\section{Inversion of the Kirk test for circular pads}
\label{app:kirk}

\subsection{Quantities, conventions and statement}

A mask for an EUV scanner carries an opaque absorber disc in a large clear field. All lengths are measured at wafer scale, so $R$ is the radius of the disc's geometrical image. The origin is the centre of that image, and $r$ is the distance from it. The clear field, with the disc removed, occupies a region $W$ of the wafer plane. The distance from the origin to the nearest edge of $W$ is $R_W$, and $R<R_W$ throughout.

Scattered light is taken to add to the image in intensity. The intensity at the origin is then
\begin{equation}
I(0)=c\,S(0)+\int_W P(r)\,M(\mathbf r)\,d^2r .
\label{eq:model}
\end{equation}
Here $S$ is the image without scatter, normalised to one in the clear field, and $c$ is the weight of the unscattered light. The function $M$ is the geometrical image of the mask, equal to one in clear areas and to zero under the absorber. The kernel $P$ is the scatter received at the origin per unit area of clear field at distance $r$. It is isotropic, which means that it depends on $r$ alone.

All intensities are divided by the intensity at the origin when the disc is absent. In that case $S(0)=1$ and $M=1$ in $W$, so the normalisation reads
\begin{equation}
c+\int_W P(r)\,d^2r=1 .
\label{eq:norm}
\end{equation}
The kernel has the dimension of an inverse area. With the disc present, the image without scatter is taken to be dark at the centre, $S(0)=0$. The relative intensity there is the sum of the scatter from the clear area outside the disc,
\begin{equation}
F(R)=\int_{W,\;r>R}P(r)\,d^2r .
\label{eq:F}
\end{equation}

Two statements are to be derived. The first recovers the kernel from the measured curve $F(R)$:
\begin{equation}
P(R)=-\frac{1}{2\pi R}\,\frac{dF}{dR}.
\label{eq:inv}
\end{equation}
The second gives the curve for a power-law kernel $P(r)=K/r^p$ with $p>2$ in an unbounded field:
\begin{equation}
F(R)=\frac{2\pi K}{p-2}\,R^{\,2-p}.
\label{eq:pow}
\end{equation}
The constant $K$ has the dimension of a length to the power $p-2$, which makes $F$ dimensionless. Since Eq.~(\ref{eq:F}) involves distances greater than $R$, the power law has to hold there and may be replaced by any other integrable kernel at smaller distances. Such a replacement is needed for Eq.~(\ref{eq:norm}), because the integral of $K/r^p$ over a disc around the origin diverges for $p>2$.

\subsection{First derivation: removing a ring}

This route works in the wafer plane and compares two discs of slightly different radius.

\paragraph{Step 1: the difference of two readings.}
Let the radius grow from $R$ to $R+h$, with $h>0$ and $R+h<R_W$. The larger disc covers one additional ring of clear field, which lies entirely inside $W$. The two integrals of the form (\ref{eq:F}) agree everywhere except on this ring. In polar coordinates $d^2r=r\,dr\,d\varphi$, and the integration over the angle gives $2\pi$, so that
\begin{equation}
F(R)-F(R+h)=2\pi\int_R^{R+h}P(r)\,r\,dr .
\label{eq:ring}
\end{equation}
The shape of the outer field edge has dropped out, because the same outer area contributes to both readings.

\paragraph{Step 2: the ring mean.}
The area of the ring is $\pi[(R+h)^2-R^2]$. Division of Eq.~(\ref{eq:ring}) by this area gives the mean of the kernel over the ring,
\begin{equation}
\overline P(R,R+h)=\frac{F(R)-F(R+h)}{\pi\left[(R+h)^2-R^2\right]} .
\label{eq:mean}
\end{equation}
This relation holds for a ring of any width inside the clear field. Two discs of finite size difference therefore determine a ring mean without any assumption about the form of $P$.

\paragraph{Step 3: the limit of a thin ring.}
Let $P$ be continuous at $R$. The ring mean lies between the smallest and the largest value of $P$ on the ring, and both tend to $P(R)$ as $h\to0$. The area in the denominator is $2\pi Rh+\pi h^2$. Equation~(\ref{eq:mean}) therefore becomes
\begin{equation}
P(R)=\lim_{h\to0}\frac{F(R)-F(R+h)}{2\pi R\,h+\pi h^2}
=-\frac{1}{2\pi R}\,\frac{dF}{dR}.
\end{equation}
The same argument with a ring between $R-h$ and $R$ gives the same limit, so the derivative exists from both sides. This is Eq.~(\ref{eq:inv}). The minus sign expresses that a larger disc removes scattering area, and the factor $2\pi R$ is the circumference along which the area is removed.

\paragraph{Step 4: the power law.}
Let the clear field first be a circle of radius $R_f$ around the origin. With $P(r)=K/r^p$ and $p\neq2$, Eq.~(\ref{eq:F}) gives
\begin{equation}
F(R)=2\pi K\int_R^{R_f}r^{1-p}\,dr
=\frac{2\pi K}{p-2}\left(R^{\,2-p}-R_f^{\,2-p}\right).
\label{eq:finite}
\end{equation}
For $p>2$ the term with $R_f$ tends to zero as $R_f\to\infty$, and Eq.~(\ref{eq:pow}) follows. For $p<2$ the same term grows without bound. For $p=2$ the integral is $2\pi K\ln(R_f/R)$, which also grows without bound. The condition $p>2$ is therefore the condition for a finite reading in an unbounded field. In a bounded field the inversion (\ref{eq:inv}) holds for each of these exponents, since the term with $R_f$ does not depend on $R$.

\subsection{Second derivation: spatial frequencies}

This route expresses the reading through the Fourier transform of the kernel. The field is unbounded at first. The inversion then follows from the Fourier inversion theorem, and the power law is built from Gaussian kernels.

\paragraph{Step 1: transforms of kernel and disc.}
With the spatial frequency $q$ in cycles per unit length, the transform of an isotropic kernel and its inverse are
\begin{align}
\widehat P(q)&=2\pi\int_0^\infty P(r)\,J_0(2\pi qr)\,r\,dr,
\label{eq:hank}\\
P(r)&=2\pi\int_0^\infty \widehat P(q)\,J_0(2\pi qr)\,q\,dq .
\label{eq:ihank}
\end{align}
Both $P$ and $\widehat P$ are taken to be absolutely integrable over their planes, and $P$ to be continuous. These are sufficient conditions for the inversion theorem at every $r$.

Let $D_R$ be one inside the disc and zero outside. The identity $d[xJ_1(x)]/dx=xJ_0(x)$ gives its transform,
\begin{equation}
\widehat D_R(q)=2\pi\int_0^R J_0(2\pi qr)\,r\,dr
=\frac{R\,J_1(2\pi qR)}{q}.
\label{eq:disc}
\end{equation}

\paragraph{Step 2: the complementary pattern.}
The clear area is the full plane minus the disc, $M=1-D_R$. The full plane contributes $\int P\,d^2r=\widehat P(0)$. For the disc, insertion of the inverse transform of $P$ and exchange of the two integrations give $\int P\,D_R\,d^2r=\int\widehat P\,\widehat D_R\,d^2q$. The exchange is allowed by Fubini's theorem, because $\widehat P$ and $D_R$ are absolutely integrable. With $d^2q=2\pi q\,dq$ the reading becomes
\begin{equation}
F(R)=\widehat P(0)-2\pi R\int_0^\infty\widehat P(q)\,J_1(2\pi qR)\,dq .
\label{eq:Fq}
\end{equation}

\paragraph{Step 3: differentiation.}
The radius enters the integral through $R\,J_1(2\pi qR)$. The Bessel identity of Step 1 gives
\begin{equation}
\frac{d}{dR}\left[R\,J_1(2\pi qR)\right]=2\pi qR\,J_0(2\pi qR).
\end{equation}
Because $|J_0|\le1$, the differentiated integrand is bounded by $2\pi qR\,|\widehat P(q)|$. On any bounded interval of $R$ this has an integrable bound, so the derivative may be taken under the integral. The result is
\begin{equation}
\frac{dF}{dR}=-2\pi R\left[2\pi\int_0^\infty
\widehat P(q)\,J_0(2\pi qR)\,q\,dq\right].
\end{equation}
The bracket is the inverse transform (\ref{eq:ihank}) at $r=R$. Hence $dF/dR=-2\pi R\,P(R)$, which is Eq.~(\ref{eq:inv}).

If the field is bounded by the region $W$, the reading loses the contribution of the area outside $W$. For $R<R_W$ this contribution is independent of $R$, and the derivative is unchanged.

\paragraph{Step 4: the reading for a Gaussian kernel.}
The kernel $e^{-sr^2}$ with $s>0$ has the transform $(\pi/s)\,e^{-\pi^2q^2/s}$. Equation~(\ref{eq:Fq}) then requires an integral of a Gaussian times $J_1$. For positive $a$ and $b$, the power series of $J_1$ and the moments $\int_0^\infty q^{2k+1}e^{-aq^2}dq=k!/(2a^{k+1})$ give
\begin{align}
\int_0^\infty e^{-aq^2}J_1(bq)\,dq
&=\frac1b\sum_{k=0}^\infty\frac{(-1)^k}{(k+1)!}
\left(\frac{b^2}{4a}\right)^{k+1}\nonumber\\
&=\frac{1-e^{-b^2/(4a)}}{b}.
\label{eq:j1}
\end{align}
The sum of the absolute values of the terms is $(e^{b^2/(4a)}-1)/b$, which is finite and permits integration term by term.

With $a=\pi^2/s$ and $b=2\pi R$, the exponent is $b^2/(4a)=sR^2$. Equation~(\ref{eq:Fq}) yields
\begin{equation}
F_s(R)=\frac{\pi}{s}-\frac{\pi}{s}\left(1-e^{-sR^2}\right)
=\frac{\pi}{s}\,e^{-sR^2}.
\label{eq:Fs}
\end{equation}

\paragraph{Step 5: the power law as a sum of Gaussians.}
The definition of the gamma function, with the integration variable scaled by $r^2$, gives for $r>0$
\begin{equation}
\frac{K}{r^p}=\frac{K}{\Gamma(p/2)}
\int_0^\infty s^{\,p/2-1}\,e^{-sr^2}\,ds .
\label{eq:mix}
\end{equation}
The weight of each Gaussian is positive. Tonelli's theorem therefore allows the integration over the area outside the disc to be carried out before the integration over $s$. Each Gaussian contributes the reading (\ref{eq:Fs}), so that
\begin{align}
F(R)&=\frac{\pi K}{\Gamma(p/2)}
\int_0^\infty s^{\,p/2-2}\,e^{-sR^2}\,ds\nonumber\\
&=\pi K\,\frac{\Gamma(p/2-1)}{\Gamma(p/2)}\,R^{\,2-p}.
\label{eq:gam}
\end{align}
The recurrence $\Gamma(p/2)=(p/2-1)\,\Gamma(p/2-1)$ reduces the ratio of gamma functions to $2/(p-2)$. This gives Eq.~(\ref{eq:pow}).

The integral over $s$ converges at its lower end if and only if $p>2$. Small $s$ belongs to wide Gaussians, so the divergence for $p\le2$ comes from scatter over large distances. The singularity of the kernel at $r=0$ does no harm, because the factor $e^{-sR^2}$ suppresses the narrow Gaussians at the edge of the disc.

\subsection{A model series of discs}

The formulas are now applied to a model scanner with discs from 0.5 to 50~$\mu$m in radius. The kernel is a power law with an assumed exponent $p=2.6$ over all distances that enter. The reading of the smallest disc in an unbounded field is assumed to be $F=0.06$. All values below belong to this model.

Elimination of $K$ between the kernel and Eq.~(\ref{eq:pow}) gives
\begin{equation}
P(R)=\frac{(p-2)\,F(R)}{2\pi R^2}.
\label{eq:local}
\end{equation}
The kernel is 0.0229~$\mu\mathrm{m}^{-2}$ at the radius of the smallest disc and 0.145~$\mathrm{mm}^{-2}$ at that of the largest.

A bounded field changes the reading but leaves its derivative unchanged. For a circular clear field of assumed radius $R_f=5$~mm, with $K$ held fixed, Eq.~(\ref{eq:finite}) lowers every reading by the same amount, 0.0239\,\%. The logarithmic slope of the lowered curve is
\begin{equation}
m(R)=-\frac{d\ln F}{d\ln R}
=\frac{p-2}{1-(R/R_f)^{p-2}} .
\label{eq:slope}
\end{equation}
It exceeds $p-2$ and rises with $R$. The exponent estimate $2+m$ is therefore too high in a bounded field, although Eq.~(\ref{eq:inv}) still returns the correct kernel.

The exponent estimate $2+m$ departs further from $p$ as the disc grows, and at each disc radius the excess is larger in a smaller field. The curves show this estimate against $R$ for $p=2.6$ and circular clear fields of radius $R_f=0.5$, 1 and 5~mm. For the largest disc it reaches 2.80 in the smallest of these fields and 2.64 in the largest.

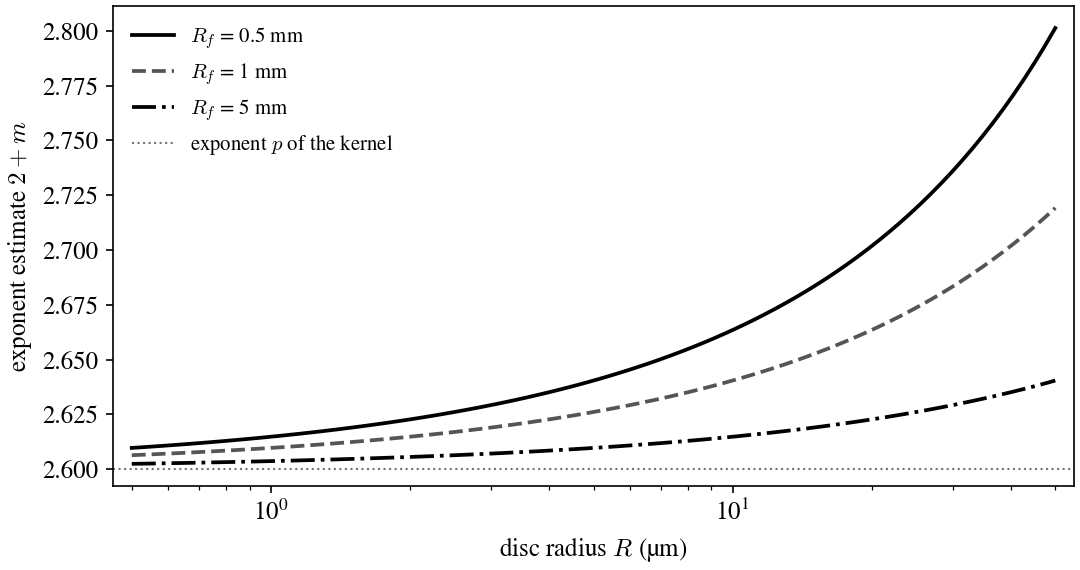

\begin{center}
\begin{tabular}{cccc}
\hline
$R$ ($\mu$m) & $F$, unbounded (\%) & $F$, bounded (\%) & $m(R)$\\
\hline
0.5 & 6 & 5.98 & 0.602\\
1.5 & 3.10 & 3.08 & 0.605\\
5 & 1.51 & 1.48 & 0.610\\
15 & 0.780 & 0.756 & 0.619\\
50 & 0.379 & 0.355 & 0.640\\
\hline
\end{tabular}
\end{center}

A finite set of discs supplies differences in place of derivatives. For two radii $R_a<R_b$, Eq.~(\ref{eq:mean}) gives the ring mean $\overline P$. Let $g=\sqrt{R_aR_b}$ and $L=\ln(R_b/R_a)$. For the power law, insertion of Eq.~(\ref{eq:pow}) leads to
\begin{equation}
\frac{\overline P(R_a,R_b)}{P(g)}
=\frac{2}{p-2}\,\frac{\sinh[(p-2)L/2]}{\sinh L}.
\label{eq:bias}
\end{equation}
Since $\sinh(x)/x$ increases for positive $x$, this ratio is below one for $2<p<4$, equal to one for $p=4$ and above one for $p>4$. Between the discs of 15 and 50~$\mu$m it is 0.811. The ring mean must therefore not be assigned to the radius $g$ without this factor.

\subsection{What each route assumes}

\paragraph{Premises common to both.}
Both routes start from Eq.~(\ref{eq:F}). They assume that scatter adds linearly in intensity, that the kernel is isotropic, that the disc is opaque, and that the image without scatter is dark at the disc centre.

If the last premise is dropped, the reading contains the additional term $c\,S_R(0)$, where $S_R$ is the image of the disc without scatter. Equation~(\ref{eq:inv}) then returns $P(R)$ plus the error $-(c/2\pi R)\,dS_R(0)/dR$. A constant background in the reading has no effect on the derivative.

If the absorber reflects a fraction $A$ of the intensity of the clear mask, the geometrical image is $M=A$ inside the disc. With $S(0)=A$, the unscattered light contributes $cA$, and the disc area contributes $A$ times the scatter from $r<R$. By Eq.~(\ref{eq:norm}) these two terms add up to $A(1-F)$. The reading is
\begin{equation}
F_A(R)=A+(1-A)\,F(R),
\label{eq:leak}
\end{equation}
and the kernel follows from Eq.~(\ref{eq:inv}) after division of $dF_A/dR$ by $1-A$.

\paragraph{Premises of the first route.}
The ring argument requires that $P$ be integrable over the clear area outside the smallest disc and continuous at the radius where the derivative is taken. It needs no information about the kernel at smaller distances. It accepts a clear field of any shape, provided that the disc and the additional ring lie inside it. The power-law result requires in addition that the law hold from $R$ outwards and that $p>2$ when the field is unbounded.

The isotropy premise can be relaxed in this route. If the kernel depends on the angle $\varphi$ as well, the angular integral in Eq.~(\ref{eq:ring}) replaces $2\pi P(r)$ by $\int_0^{2\pi}P(r,\varphi)\,d\varphi$. For a continuous kernel, Eq.~(\ref{eq:inv}) then returns the mean of $P$ over the circle of radius $R$.

\paragraph{Premises of the second route.}
The frequency argument requires a continuous kernel for which $P$ and $\widehat P$ are absolutely integrable over the full plane. These are conditions on the kernel at all distances, including those below the smallest disc radius. They exclude the pure power law, whose integral diverges at the origin. The Gaussian representation (\ref{eq:mix}) covers that case, with the positivity of the weights and $p>2$ as its conditions. A bounded field enters through the subtraction of a term that is constant for $R<R_W$.

\paragraph{What the readings leave undetermined.}
By Eq.~(\ref{eq:F}), two kernels that agree for $r>R_{\min}$ give the same reading for every disc with $R\ge R_{\min}$. A series whose smallest radius is $R_{\min}$ therefore cannot separate the scatter from $r<R_{\min}$ from the unscattered weight $c$. Equation~(\ref{eq:norm}) fixes the sum of these two contributions as $1-F(R_{\min})$.